# The ground-to-excited coupling in linear-response TDDFT

The derivative coupling between the ground state $\Psi_0$ and an excited state $\Psi_I$ along a nuclear coordinate $R$ is $d_{0I}=\langle\Psi_0|\partial\Psi_I\rangle$, where $\partial$ means $\partial/\partial R$ at fixed electron coordinates. The comments below derive two expressions for it. The first is the Chernyak–Mukamel formula,

$$d_{0I}=\frac1{\omega_I}\int \partial v_{\rm ext}(\mathbf r)\,\rho_{0I}(\mathbf r)\,d^3r, \tag{1}$$

with excitation energy $\omega_I=E_I-E_0$ and transition density $\rho_{0I}$. The second is the form that (1) takes in linear-response time-dependent density-functional theory (TDDFT) in a complete basis,

$$d_{0I}=\sum_{ia}(X-Y)_{ia}\,\langle\phi_i|\partial\phi_a\rangle, \tag{2}$$

where $X,Y$ are the response amplitudes of state $I$ and the $\phi$ are Kohn–Sham orbitals.

**1. At the symbols: the premises.** The derivation uses atomic units and assumes the following.

- The electrons are nonrelativistic and there is no magnetic field. The Hamiltonian $H$ consists of their kinetic energy, their repulsion, a local potential $\sum_k v_{\rm ext}(\mathbf r_k;R)$ and the nuclear repulsion $V_{nn}(R)$.
- Wave functions and orbitals are real, normalized and differentiable in $R$. The states $\Psi_0$ and $\Psi_I$ are singlets, each nondegenerate among the singlets.
- The Kohn–Sham ground state is a closed shell with a gap between occupied spin orbitals $i,j$ and virtual spin orbitals $a,b$. A pair $ia$ has a common spin, and sums over pairs include both spins.
- The Kohn–Sham operator is $h=-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm Hxc}$. Its Hartree, exchange and correlation potential is the derivative of a functional $E_{\rm Hxc}[\rho]$ of the total density, with no explicit dependence on $R$.
- The same functional, evaluated at the instantaneous density, governs the time-dependent problem. This is the adiabatic approximation. Its kernel $f(\mathbf r,\mathbf r')=\delta^2E_{\rm Hxc}/\delta\rho(\mathbf r)\delta\rho(\mathbf r')$ is symmetric and independent of frequency.
- Sums over a complete set include any continuum and are taken to converge.

**2. At equation (1): how the derivative leaves the wave function.** Differentiate $H\Psi_I=E_I\Psi_I$ and project on $\Psi_0$. The term with $\partial E_I$ drops out by orthogonality, and $H$ acting to the left gives $E_0$:

$$\langle\Psi_0|\partial H|\Psi_I\rangle+E_0d_{0I}=E_Id_{0I},\qquad d_{0I}=\frac{\langle\Psi_0|\partial H|\Psi_I\rangle}{\omega_I}. \tag{3}$$

The kinetic energy and the electron repulsion do not contain $R$. The derivative $\partial V_{nn}$ is a number and drops out by orthogonality as well. What remains is the one-electron operator $\sum_k\partial v_{\rm ext}(\mathbf r_k)$. With the definitions

$$\hat\rho(\mathbf r)=\sum_k\delta(\mathbf r-\mathbf r_k),\qquad \rho_{0I}(\mathbf r)=\langle\Psi_0|\hat\rho(\mathbf r)|\Psi_I\rangle,$$

its matrix element is the integral in (1), which proves that formula. The order of the indices matters: differentiating $\langle\Psi_0|\Psi_I\rangle=0$ gives $d_{I0}=-d_{0I}$.

**3. At $\rho_{0I}$: how to find it without $\Psi_I$.** Apply a weak real potential $u(\mathbf r)(e^{-i\omega t}+e^{i\omega t})$ off resonance, and write $u_J=\int\rho_{0J}u\,d^3r$. First-order perturbation theory gives $\Psi_J$ the coefficient

$$u_J\left[\frac{e^{-i\omega t}}{\omega-\omega_J}-\frac{e^{i\omega t}}{\omega+\omega_J}\right]$$

relative to $\Psi_0$. The density changes by twice the real part of this coefficient times $\rho_{0J}$, summed over $J$. The change has the form $\rho^{(1)}(\mathbf r)(e^{-i\omega t}+e^{i\omega t})$, with

$$\rho^{(1)}(\mathbf r)=\sum_{J\ne0}\frac{2\omega_J}{\omega^2-\omega_J^2}\,\rho_{0J}(\mathbf r)\,u_J. \tag{4}$$

The pole at $\omega_I$ gives the excitation energy, and its residue gives the transition density up to a sign. Both ingredients of (1) can therefore be read from the density response. We define the TDDFT coupling as (1) evaluated with the poles and residues of the adiabatic Kohn–Sham response.

**4. At $A$ and $B$: where they come from.** Under the same perturbation, write each occupied orbital to first order as

$$\phi_i(t)=e^{-i\varepsilon_it}\Big[\phi_i+\sum_a\big(x_{ia}e^{-i\omega t}+y_{ia}e^{i\omega t}\big)\phi_a\Big],$$

with real $x,y$. Mixing among occupied orbitals is omitted because it is a unitary change that leaves the density unaltered. Then

$$\rho^{(1)}=\sum_{ia}(x+y)_{ia}\,\phi_i\phi_a.$$

The electrons feel $u$ plus the induced potential $\int f\rho^{(1)}d^3r'$. The $ia$ matrix element of this sum is $u_{ia}+[K(x+y)]_{ia}$, where $u_{ia}=\langle\phi_i|u|\phi_a\rangle$ and

$$K_{ia,jb}=\iint\phi_i(\mathbf r)\phi_a(\mathbf r)\,f(\mathbf r,\mathbf r')\,\phi_j(\mathbf r')\phi_b(\mathbf r')\,d^3r\,d^3r'.$$

Let $D$ be the diagonal matrix of the gaps $\varepsilon_a-\varepsilon_i$. Project the time-dependent Kohn–Sham equation on $\phi_a$ and collect the two exponentials:

$$(D-\omega)x+K(x+y)=-u,\qquad (D+\omega)y+K(x+y)=-u.$$

Define the symmetric matrices $A=D+K$ and $B=K$, so that $A-B=D$. The sum and the difference of the two equations are

$$(A+B)(x+y)-\omega(x-y)=-2u,\qquad D(x-y)=\omega(x+y).$$

Eliminating $x-y$ leaves

$$\big[A+B-\omega^2D^{-1}\big](x+y)=-2u. \tag{5}$$

**5. At the normalization: why it is not a free choice.** Add the premise that the ground state is stable, in the sense that $A+B$ is positive definite. The symmetric matrix $\Omega=D^{1/2}(A+B)D^{1/2}$ then has positive eigenvalues $\omega_J^2$ and orthonormal eigenvectors $F_J$. Define

$$(X+Y)_J=\omega_J^{-1/2}D^{1/2}F_J,\qquad (X-Y)_J=\omega_J^{1/2}D^{-1/2}F_J. \tag{6}$$

Substitution shows that these vectors obey the Casida equations

$$(A+B)(X+Y)_J=\omega_J(X-Y)_J,\qquad (A-B)(X-Y)_J=\omega_J(X+Y)_J, \tag{7}$$

and that $(X+Y)_I\cdot(X-Y)_J=\delta_{IJ}$. The bracket in (5) equals $D^{-1/2}(\Omega-\omega^2)D^{-1/2}$. Inverting it in the eigenvectors of $\Omega$ gives

$$x+y=\sum_J\frac{2\omega_J}{\omega^2-\omega_J^2}\,(X+Y)_J\,\big[(X+Y)_J\cdot u\big].$$

Eigenvectors with opposite components for the two spins are triplets and carry no density. Take $\omega_I^2$ to be a simple eigenvalue among the remaining, singlet, solutions. Comparison with (4) then identifies

$$\rho_{0I}=\sum_{ia}(X+Y)_{ia}\,\phi_i\phi_a, \tag{8}$$

where the state label on the amplitudes is suppressed. Equations (7) are homogeneous and leave the scale open; it is the residue in (4) that requires $(X+Y)\cdot(X-Y)=1$. Inserting (8) in (1) gives

$$d_{0I}=\frac{(X+Y)\cdot g}{\omega_I},\qquad g_{ia}=\langle\phi_i|\partial v_{\rm ext}|\phi_a\rangle. \tag{9}$$

The overall sign of $(X,Y)$ remains free, as does that of $\Psi_I$. We choose it so that $\rho_{0I}$ is continuous along $R$.

**6. At $\langle\phi_i|\partial\phi_a\rangle$: the potential moves with the orbitals.** Call this overlap $\tau_{ia}$. Orthonormality gives $\langle\partial\phi_i|\phi_a\rangle=-\tau_{ia}$. The condition $\langle\phi_i|h|\phi_a\rangle=0$ holds at every $R$, so

$$\langle\partial\phi_i|h|\phi_a\rangle+\langle\phi_i|h|\partial\phi_a\rangle+\langle\phi_i|\partial h|\phi_a\rangle=0. \tag{10}$$

In a complete basis the orbitals are eigenfunctions of $h$. The first two terms are then $-\varepsilon_a\tau_{ia}$ and $\varepsilon_i\tau_{ia}$, and

$$(D\tau)_{ia}=\langle\phi_i|\partial h|\phi_a\rangle,\qquad \partial h=\partial v_{\rm ext}+\int f\,\partial\rho\,d^3r'.$$

To find $\partial\rho=2\sum_j\phi_j\,\partial\phi_j$, expand $\partial\phi_j$ in the orbitals. The occupied part cancels, because $\langle\phi_i|\partial\phi_j\rangle$ is antisymmetric in $i,j$ while $\phi_i\phi_j$ is symmetric. The virtual part is

$$\partial\rho=-2\sum_{jb}\tau_{jb}\,\phi_j\phi_b. \tag{11}$$

With $K=B$, this gives $D\tau=g-2B\tau$, or

$$(A+B)\,\tau=g. \tag{12}$$

These are the static coupled-perturbed Kohn–Sham equations. Their matrix is the same as that in (7) because the adiabatic premise assigns one kernel to the static and the oscillating perturbation.

**7. At the passage from (1) to (2).** Insert (12) in (9), move the symmetric matrix $A+B$ to the other factor, and use the first of equations (7):

$$d_{0I}=\frac{(X+Y)\cdot(A+B)\tau}{\omega_I}=\frac{\big[(A+B)(X+Y)\big]\cdot\tau}{\omega_I}=(X-Y)\cdot\tau.$$

This is (2). The denominator $\omega_I$ has cancelled against the eigenvalue. Form (9) pairs $X+Y$ with the derivative of the bare potential, and form (2) pairs $X-Y$ with the derivative of the self-consistent orbitals.

**8. At the minus sign in $X-Y$.** By (6), $\sum_J(X+Y)_J(X-Y)_J^{\mathsf T}$ is the unit matrix. The vectors $X-Y$ are thus the dual basis of the vectors $X+Y$: they extract the coefficients of an expansion in the latter. Applied to $\tau$, this gives $\tau=\sum_Jd_{0J}(X+Y)_J$, and (11) with (8) becomes

$$\partial\rho=-2\sum_Jd_{0J}\,\rho_{0J}.$$

The many-electron states obey the same relation, since $\partial\Psi_0=-\sum_{J\ne0}d_{0J}\Psi_J$ and $\partial\rho=2\langle\Psi_0|\hat\rho|\partial\Psi_0\rangle$. Apart from the factor $-2$, the couplings are the coefficients with which the transition densities build the change of the ground-state density.

**9. At the words "complete basis".** Comment 6 used completeness twice, in the eigenvalue equation and in the expansion of $\partial\phi_j$. For a finite basis, let $Q$ project on the complement of its span. Each orbital then satisfies $h\phi=\varepsilon\phi+Qh\phi$, and $\partial\rho$ gains the term $2\sum_j\phi_j\,Q\partial\phi_j$. Equation (10) still holds, but it now leads to $(A+B)\tau=g+s$, with

$$s_{ia}=\langle Q\partial\phi_i|h|\phi_a\rangle+\langle\phi_i|h|Q\partial\phi_a\rangle+2\sum_j\iint(\phi_i\phi_a)(\mathbf r)\,f(\mathbf r,\mathbf r')\,(\phi_j\,Q\partial\phi_j)(\mathbf r')\,d^3r\,d^3r'.$$

Comments 4 and 5 work at fixed $R$ and carry over to the finite basis. Repeating comment 7 gives

$$(X-Y)\cdot\tau-\frac{(X+Y)\cdot g}{\omega_I}=\frac{(X+Y)\cdot s}{\omega_I}.$$

Every term of $s$ contains $Q\partial\phi$, the part of an orbital derivative that leaves the basis. The two forms therefore agree in a complete basis, and also in a finite basis whose span does not depend on $R$.

**10. At the example: a model of twisted ethylene.** Represent the $\pi$ bond by two electrons in two orthonormal functions $\chi_1,\chi_2$, one for each carbon atom, and let $R$ be the torsion angle $\theta$. The functions are held fixed, so $s=0$ and the torsion acts through the matrix of $v_{\rm ext}$. Their three products are taken to be linearly independent, so that the density fixes the site populations $n_1,n_2$. Assume the one-electron matrix and the functional

$$h_0=\begin{pmatrix}-\Delta/2&-\beta\cos\theta\\-\beta\cos\theta&\Delta/2\end{pmatrix},\qquad E_{\rm Hxc}=\frac U4\,(n_1^2+n_2^2).$$

The assumed parameters are $\beta$ = 2.5 eV, $U$ = 3 eV and $\Delta$ = 4 eV. The offset $\Delta$ stands for a fixed distortion that makes the two CH₂ groups inequivalent. All values below belong to this model, with $0\le\theta\le\pi/2$.

*Ground state.* Write

$$\phi_i=\cos\tfrac\gamma2\,\chi_1+\sin\tfrac\gamma2\,\chi_2,\qquad \phi_a=-\sin\tfrac\gamma2\,\chi_1+\cos\tfrac\gamma2\,\chi_2,$$

so that $n_{1,2}=1\pm\cos\gamma$. The functional adds $Un_m/2$ to the energy of site $m$. The condition $\langle\phi_i|h|\phi_a\rangle=0$ and the orbital gap, now a single number, are

$$G\equiv(\Delta-U\cos\gamma)\sin\gamma-2\beta\cos\theta\cos\gamma=0, \tag{13}$$

$$D=(\Delta-U\cos\gamma)\cos\gamma+2\beta\cos\theta\sin\gamma.$$

For $\Delta>U$, the slope $\partial G/\partial\gamma=D+U\sin^2\gamma$ is positive on $0\le\gamma\le\pi/2$, and $G$ rises from $-2\beta\cos\theta$ to $\Delta$. There is thus one root in this interval, and it has $D>0$.

*Excitation.* The kernel is $U/2$ on each site, and $\phi_i\phi_a$ has the site populations $\mp\tfrac12\sin\gamma$. All four elements of $K$ between the two spin pairs therefore equal $\tfrac14U\sin^2\gamma$. The singlet S₁ has $F=(1,1)/\sqrt2$, on which $A+B$ acts as $D+U\sin^2\gamma$. By (6), for each spin,

$$\omega_1^2=D\,(D+U\sin^2\gamma),\qquad X+Y=\sqrt{\frac{D}{2\omega_1}},\qquad X-Y=\sqrt{\frac{\omega_1}{2D}}.$$

*Coupling.* Differentiating $h_0$ gives $g=\beta\sin\theta\cos\gamma$, and differentiating $\phi_a$ gives $\tau=-\tfrac12\,d\gamma/d\theta$. Summing over the two spins, (9) and (2) become

$$d_{01}=\sqrt{\frac{2D}{\omega_1}}\;\frac{g}{\omega_1}\qquad\text{and}\qquad d_{01}=\sqrt{\frac{2\omega_1}{D}}\;\tau. \tag{14}$$

Implicit differentiation of (13) yields $\tau=g/(D+U\sin^2\gamma)$. This is (12), and it makes the two expressions equal.

The offset is needed for a nonzero result. With $\Delta=0$ and $\theta<\pi/2$, the ground-state solution of (13) is $\gamma=\pi/2$ at every angle, so $g=\tau=0$. With equivalent CH₂ groups, torsion does not couple S₀ to S₁ in this model.

*Values.* In the table, $\tau$ comes from a central difference of the roots of (13) at $\theta\pm\eta$, with $\eta$ = 0.0001 rad. The last column thus makes no use of $g$ or of (12).

| $\theta$ (degrees) | $D$ (eV) | $\omega_1$ (eV) | $g$ (eV/rad) | $\tau$ (1/rad) | $d_{01}$ from $g$ (1/rad) | $d_{01}$ from $\tau$ (1/rad) |
|---|---|---|---|---|---|---|
| 30 | 5 | 6.02 | 0.625 | 0.0862 | 0.134 | 0.134 |
| 60 | 3.25 | 4.04 | 1.39 | 0.276 | 0.435 | 0.435 |
| 80 | 1.68 | 2.04 | 2.11 | 0.849 | 1.32 | 1.32 |
| 90 | 1 | 1 | 2.50 | 2.50 | 3.54 | 3.54 |

The coupling vanishes at the planar geometry, where $\sin\theta=0$. It grows down the table as $g$ rises and $\omega_1$ falls.

The row at 60 degrees also measures the two distinctions made in comments 6 and 8. Using the unrelaxed overlap $g/D$ in place of $\tau$ would multiply the coupling by $(\omega_1/D)^2$ = 1.54. Using $X+Y$ in place of $X-Y$ in (2) would multiply it by $D/\omega_1$ = 0.805.

The coupling $d_{01}$ is plotted against $\theta$ for $\beta$ = 2.5 eV, $U$ = 3 eV and $\Delta$ = 4 eV, with the tabulated values from $\tau$ falling on the curve computed from $g$. Between the planar and perpendicular geometries, the unrelaxed overlap overestimates it and the use of $X+Y$ in (2) underestimates it. The three curves meet at $\theta=\pi/2$, where the kernel term $U\sin^2\gamma$ vanishes and $\omega_1=D$.

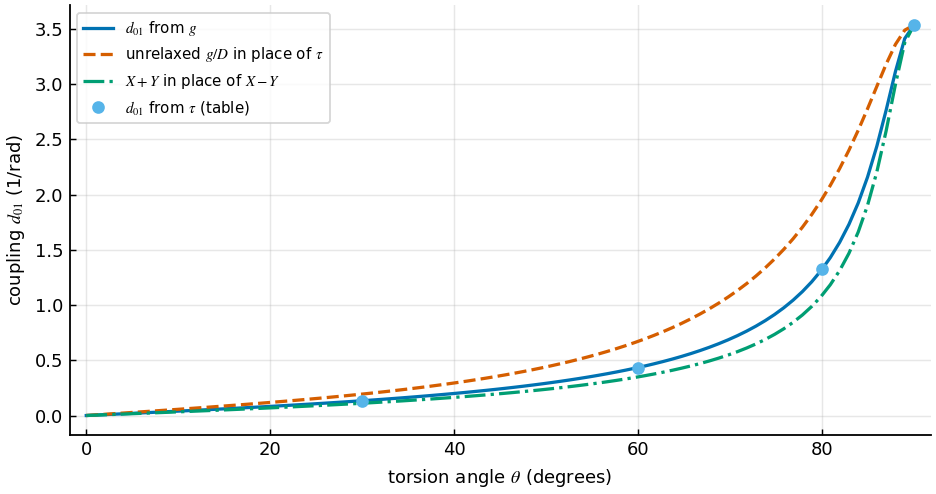

*The perpendicular geometry.* At $\theta=\pi/2$ the root is $\gamma=0$, so $\omega_1=D=\Delta-U$ and $g=\beta$. Then (14) gives $d_{01}=\sqrt2\,\beta/(\Delta-U)$.

This value can be checked with wave functions. Take the two-electron Hamiltonian made of $h_0$ and a repulsion $U$ for each doubly occupied site; the mean repulsion in the closed-shell determinant is the $E_{\rm Hxc}$ above. Its singlet configurations have both electrons on site 1, one on each site, or both on site 2, with diagonal energies $U-\Delta$, $0$ and $U+\Delta$. The middle one is connected to each of the others by $-\sqrt2\,\beta\cos\theta$.

At $\theta=\pi/2$ these configurations are eigenstates, and for $\Delta>U$ the first two are S₀ and S₁. Their separation is $\Delta-U$, and the matrix element of $\partial H$ between them is $\sqrt2\,\beta$. Equation (3) therefore gives the same coupling as the response calculation, $\sqrt2\,\beta/(\Delta-U)$ = 3.54 per radian.